# Resonance-averaged indirect dissociative recombination

In dissociative recombination a molecular ion captures an electron and splits into neutral fragments, which removes one ion and one electron from a plasma. The indirect route has two stages:

$$e^- + \mathrm{AB}^+(v^+=0)\;\rightarrow\;\mathrm{AB}^*(n,\,v=1)\;\rightarrow\;\mathrm{A}+\mathrm{B}.$$

Here $v^+$ and $v$ count the vibrational quanta of the ion and of the neutral molecule. The electron first gives one quantum to the vibration and is left bound in a Rydberg state, a large hydrogen-like orbit with principal quantum number $n$. That state then either releases the electron (autoionisation, energy width $\Gamma_a$) or breaks apart (predissociation, width $\Gamma_d$). A width divided by $\hbar$ is a decay rate.

## Premises

1. **Ion.** The ion is in a non-degenerate singlet electronic state and does not rotate. Its axis is randomly oriented. It vibrates harmonically with reduced mass $M$ and angular frequency $\omega$, and starts in $v^+=0$. The bond length is $R=R_e+x$, where $R_e$ is the equilibrium value.
2. **Electron.** The incident energy is $E=\hbar^2k^2/2m_e$, with $m_e\ll M$. Until Step 6 we take $0<E<\hbar\omega$, below the threshold for exciting $v^+=1$. We treat one electron channel, meaning one partial wave $l$ with one projection $\lambda$ on the axis, uncoupled from the others.
3. **Core.** Outside a small core the electron feels a pure Coulomb potential. It crosses the core so quickly that the nuclei stay fixed meanwhile, and the shape of its wavefunction there does not depend on $E$. The core adds a phase shift $\pi\mu(R)$, where $\mu$ is the quantum defect. The electron's Hamiltonian $H_e$ depends on $R$ through this core effect, and we take $\mu=\mu_0+\mu'x$ with constant $\mu'=d\mu/dR$.
4. **Dissociation.** Each Rydberg state predissociates irreversibly through a coupling inside the core, whose strength is independent of energy and of $v$. The incident electron has no direct coupling to the dissociating state.
5. **Scales.** We work to leading order in $\mu'$. The effective quantum number $\nu=n-\mu_0$ is large, and the level spacing $D$ satisfies $\Gamma_a+\Gamma_d\ll D\ll E$.

## Step 1: The ladder of resonances

With the nuclei clamped, as in the Born–Oppenheimer separation, the bound electron has the energy given by the Rydberg formula,

$$\varepsilon_n(R)=-\frac{\mathrm{Ry}}{[n-\mu(R)]^2},$$

measured from the ion's potential curve. The Rydberg energy is Ry = 13.61 eV. To leading order the neutral molecule vibrates like the ion. Its $v=1$ levels, measured from the ion's $v^+=0$ level, therefore have the positions and spacing

$$E_n=\hbar\omega-\frac{\mathrm{Ry}}{\nu^2},\qquad D=\frac{dE_n}{dn}=\frac{2\,\mathrm{Ry}}{\nu^3}.\tag{1}$$

Levels with $E_n>0$ have the same energy as a free electron plus a ground-state ion, so they appear as scattering resonances. They crowd together as $E_n$ approaches $\hbar\omega$.

## Step 2: The non-adiabatic coupling

Let $\psi_n$ be the bound electronic function. The Hellmann–Feynman theorem equates the expectation value of $\partial H_e/\partial R$ to the slope of $\varepsilon_n$. At $R_e$ this gives

$$\left\langle\psi_n\left|\frac{\partial H_e}{\partial R}\right|\psi_n\right\rangle=-\frac{2\,\mathrm{Ry}}{\nu^3}\,\mu'=-D\mu'.$$

Let $\psi_E$ be the continuum function, normalised to $\delta(E-E')$. By premise 3, $\psi_n$ and $\psi_E$ have the same shape in the core. In a sum over states, one bound level stands for an energy interval $D$, so their amplitudes there are related by

$$\psi_n=\sqrt{D}\,\psi_E.\tag{2}$$

The operator $\partial H_e/\partial R$ acts inside the core. Replacing one $\psi_n$ by $\psi_E$ thus divides its matrix element by $\sqrt D$, leaving $-\sqrt D\,\mu'$.

Now differentiate $H_e\psi_n=\varepsilon_n\psi_n$ with respect to $R$ and project on $\psi_E$. On resonance $E-\varepsilon_n=\hbar\omega$, so

$$\left\langle\psi_E\left|\frac{\partial\psi_n}{\partial R}\right.\right\rangle=\frac{\langle\psi_E|\partial H_e/\partial R|\psi_n\rangle}{\varepsilon_n-E}=\frac{\sqrt D\,\mu'}{\hbar\omega}.\tag{3}$$

This derivative coupling measures how much continuum character the bound orbit acquires when the bond stretches.

The two lowest vibrational functions are

$$\chi_0=(2\pi x_0^2)^{-1/4}e^{-x^2/4x_0^2},\qquad \chi_1=\frac{x}{x_0}\chi_0,\qquad x_0^2=\frac{\hbar}{2M\omega}.$$

Gaussian integration gives $\langle\chi_0|x|\chi_1\rangle=x_0$ and $\langle\chi_0|\partial\chi_1/\partial R\rangle=1/(2x_0)$.

Apply the nuclear kinetic energy $-(\hbar^2/2M)\,\partial^2/\partial R^2$ to the product $\psi_n\chi_1$. The Born–Oppenheimer separation keeps the term in which both derivatives act on $\chi_1$. The term with both derivatives on $\psi_n$ is of second order in $\mu'$, because $\psi_n$ depends on $R$ through the linear function $\mu(R)$. The cross term remains, and it couples the resonance to the entrance state $\psi_E\chi_0$:

$$V=-\frac{\hbar^2}{M}\,\frac{\sqrt D\,\mu'}{\hbar\omega}\,\frac{1}{2x_0}=-\sqrt D\,\mu'x_0.$$

For an energy-normalised continuum, Fermi's golden rule gives the width

$$\Gamma_a=2\pi|V|^2=2\pi D\,\mu'^2\,\frac{\hbar}{2M\omega}.\tag{4}$$

## Step 3: One resonance

By premise 5 the resonances are isolated and can be treated one at a time. The amplitude $c$ of a resonance is driven by the incident wave and damped by the total width $\Gamma=\Gamma_a+\Gamma_d$:

$$i\hbar\,\frac{dc}{dt}=\left(E_n-\frac{i\Gamma}{2}\right)c+Ve^{-iEt/\hbar}.$$

In the steady state $c$ oscillates as $e^{-iEt/\hbar}$, so

$$|c|^2=\frac{|V|^2}{(E-E_n)^2+\Gamma^2/4}.$$

Molecules dissociate at the rate $\Gamma_d|c|^2/\hbar$. Far from the ion, the energy-normalised radial wave is a sine of amplitude $\sqrt{2m_e/\pi\hbar^2k}$. Its incoming part has half that amplitude and speed $\hbar k/m_e$, so it carries the flux $1/(2\pi\hbar)$. Dividing the rate by this flux and using $\Gamma_a=2\pi|V|^2$ gives the Breit–Wigner probability

$$P(E)=\frac{\Gamma_a\Gamma_d}{(E-E_n)^2+\Gamma^2/4}.\tag{5}$$

To turn a probability into a cross section, expand the incident beam in partial waves. Channel $(l,\lambda)$ receives the flux that crosses an area $(4\pi^2/k^2)|Y_{l\lambda}|^2$, with the spherical harmonic evaluated along the beam. The Coulomb field changes the phases of the partial waves and leaves these fluxes unchanged. The orientation average of $|Y_{l\lambda}|^2$ is $1/4\pi$, so

$$\sigma(E)=\frac{\pi}{k^2}\,P(E).$$

Both electron spin directions give the same probability on a singlet ion, so the spin average contributes a factor of 1.

## Step 4: Averaging over the ladder

Define $\langle\sigma\rangle$ as the mean over one spacing $D$. Since $\nu\gg1$ and $D\ll E$, we hold $D$, the widths and $k$ constant across neighbouring resonances. For a ladder of identical peaks, the integral of all peaks over one spacing equals the integral of one peak over the whole energy axis. With $u=E-E_n$, that area is

$$\int_{-\infty}^{\infty}\frac{\Gamma_a\Gamma_d\,du}{u^2+\Gamma^2/4}=\frac{2\pi\,\Gamma_a\Gamma_d}{\Gamma}.$$

Dividing by $D$ gives the first result:

$$\boxed{\langle\sigma\rangle=\frac{\pi}{k^2}\,\frac{2\pi}{D}\,\frac{\Gamma_a\Gamma_d}{\Gamma_a+\Gamma_d}}\tag{6}$$

## Step 5: When predissociation dominates

Introduce the dimensionless widths

$$p_a=\frac{2\pi\Gamma_a}{D}=4\pi^2\mu'^2x_0^2,\qquad p_d=\frac{2\pi\Gamma_d}{D}.$$

Equation (4) makes $p_a$ independent of $\nu$. By premise 4, $\Gamma_d$ is proportional to the electron's probability density in the core, which by (2) is proportional to $D$. Hence $p_d$ is independent of $\nu$ too, and the mean probability is the same all along the ladder:

$$\langle P\rangle=p_a\,\frac{p_d}{p_a+p_d}.$$

The first factor is the mean capture probability. The second is the fraction of captured electrons that lead to dissociation.

For $\Gamma_a\ll\Gamma_d\ll D$ the second factor tends to 1, and we obtain the second result:

$$\boxed{\langle\sigma\rangle=\frac{4\pi^3}{k^2}\left(\frac{d\mu}{dR}\right)^2\frac{\hbar}{2M\omega}}\tag{7}$$

Equation (7) contains neither $\nu$ nor $\Gamma_d$. Raising $\nu$ shrinks the area of each peak and the spacing between peaks in the same proportion. Raising $\Gamma_d$ widens each peak while lowering its height $4\Gamma_a/\Gamma_d$, which preserves the area.

The remaining energy dependence is $1/k^2\propto1/E$. Equation (7) exceeds (6) by the factor $1+\Gamma_a/\Gamma_d$. Both hold per electron channel, and uncoupled channels add, each with its own $\mu'$.

## Step 6: Capture above the $v^+=1$ threshold

The ladder (1) ends at $E=\hbar\omega$. Above this energy an electron that gives up one quantum is still free, so capture requires at least two quanta.

By premise 3, a passage through the core multiplies the outgoing wave by $e^{2\pi i\mu(R)}$ at fixed $R$. The amplitude for leaving the ion with $v$ quanta is therefore

$$S_{v0}=\langle\chi_v|e^{2\pi i\mu(R)}|\chi_0\rangle.$$

In terms of oscillator ladder operators, $x=x_0(a+a^\dagger)$. Apart from a constant phase, the exponential is then a displacement operator that turns $\chi_0$ into a coherent state of amplitude $2\pi i\mu'x_0$. The populations of a coherent state follow the Poisson distribution:

$$|S_{v0}|^2=e^{-p_a}\,\frac{p_a^{\,v}}{v!}.\tag{8}$$

To leading order $|S_{10}|^2=p_a$, which reproduces the capture probability of Step 5 by a second route. Above threshold the one-quantum transition leaves the electron unbound and no longer contributes to capture.

For $\hbar\omega<E<2\hbar\omega$, capture proceeds through the $v=2$ ladder with probability $|S_{20}|^2\approx p_a^2/2$. If this ladder also obeys premise 5, the mean probability of capture into a Rydberg state is, to leading order,

$$\langle P_{\mathrm{cap}}\rangle=\begin{cases}p_a, & E<\hbar\omega,\\[2pt] p_a^2/2, & \hbar\omega<E<2\hbar\omega.\end{cases}\tag{9}$$

For a linear quantum defect, the mean capture probability of the $v=2$ ladder is therefore $p_a/2$ times that of the $v=1$ ladder.

## Numerical illustration: a model CH⁺ ion

Consider a model CH⁺ ion in a hydrocarbon process plasma, obeying premises 1 to 5 with one electron channel. The atomic masses are 12 amu and 1.008 amu, so $M$ = 0.930 amu. The following parameters are assumed, and the results belong to this model:

- vibrational quantum $\hbar\omega$ = 0.35 eV;
- quantum defect $\mu_0$ = 0.3;
- slope $\mu'$ = 0.2 Å⁻¹;
- predissociation ratio $\Gamma_d/D$ = 0.05.

These give $x_0$ = 0.0801 Å, $p_a$ = 0.0101 and $p_d$ = 0.314. The ratio $\Gamma_a/\Gamma_d$ is 0.0323, so predissociation dominates. The ratio $\Gamma/D$ is 0.0516, so the resonances are isolated.

The table evaluates three resonances below the threshold. Among them $D/E$ is largest in the first row, where it is 0.030.

| $n$ | $E_n$ (eV) | $D$ (meV) | $\Gamma_a$ (meV) | $\langle\sigma\rangle$ from (6) (cm²) | $\langle\sigma\rangle$ from (7) (cm²) |
|---|---|---|---|---|---|
| 15 | 0.287 | 8.57 | 0.0138 | 4.10 × 10⁻¹⁷ | 4.23 × 10⁻¹⁷ |
| 25 | 0.328 | 1.81 | 0.00291 | 3.59 × 10⁻¹⁷ | 3.70 × 10⁻¹⁷ |
| 50 | 0.344 | 0.222 | 3.58 × 10⁻⁴ | 3.41 × 10⁻¹⁷ | 3.52 × 10⁻¹⁷ |

From the first row to the last, the spacing and the widths fall by a factor of 38.6. The averaged cross section falls by a factor of 1.20, which is the ratio of the two energies. In each row (7) lies 3.2 % above (6).

The predissociation ratio $\Gamma_d/D$ is varied in the plot, which compares (6) with (7) for the resonance $n$ = 15 at fixed $E_n$ = 0.287 eV and $p_a$ = 0.0101. For weak predissociation the averaged cross section grows in proportion to $\Gamma_d$, and it reaches half the limit (7) where $\Gamma_d=\Gamma_a$, at $\Gamma_d/D$ = 0.00161. The model ion, with $\Gamma_d/D$ = 0.05, lies on the plateau beyond, where nearly every capture ends in dissociation and the result hardly depends on $\Gamma_d$.

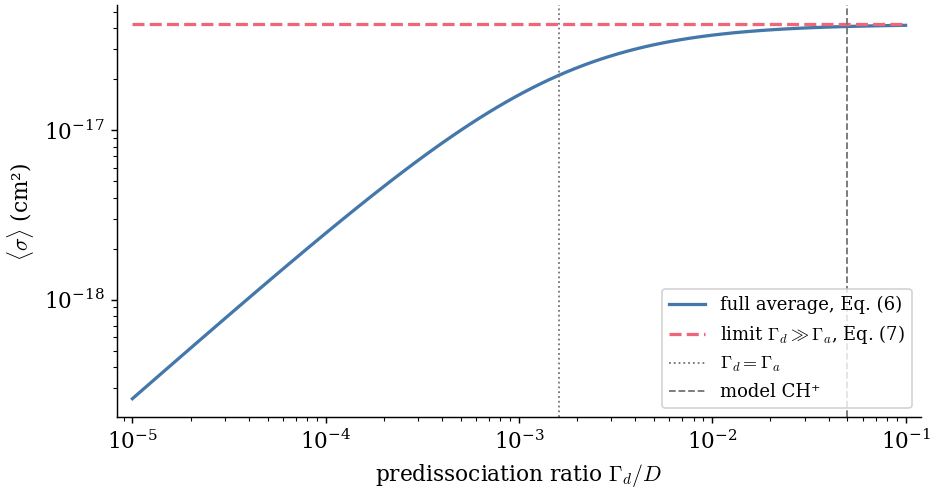

As $E$ approaches $\hbar\omega$ from below, (7) tends to 3.47 × 10⁻¹⁷ cm². 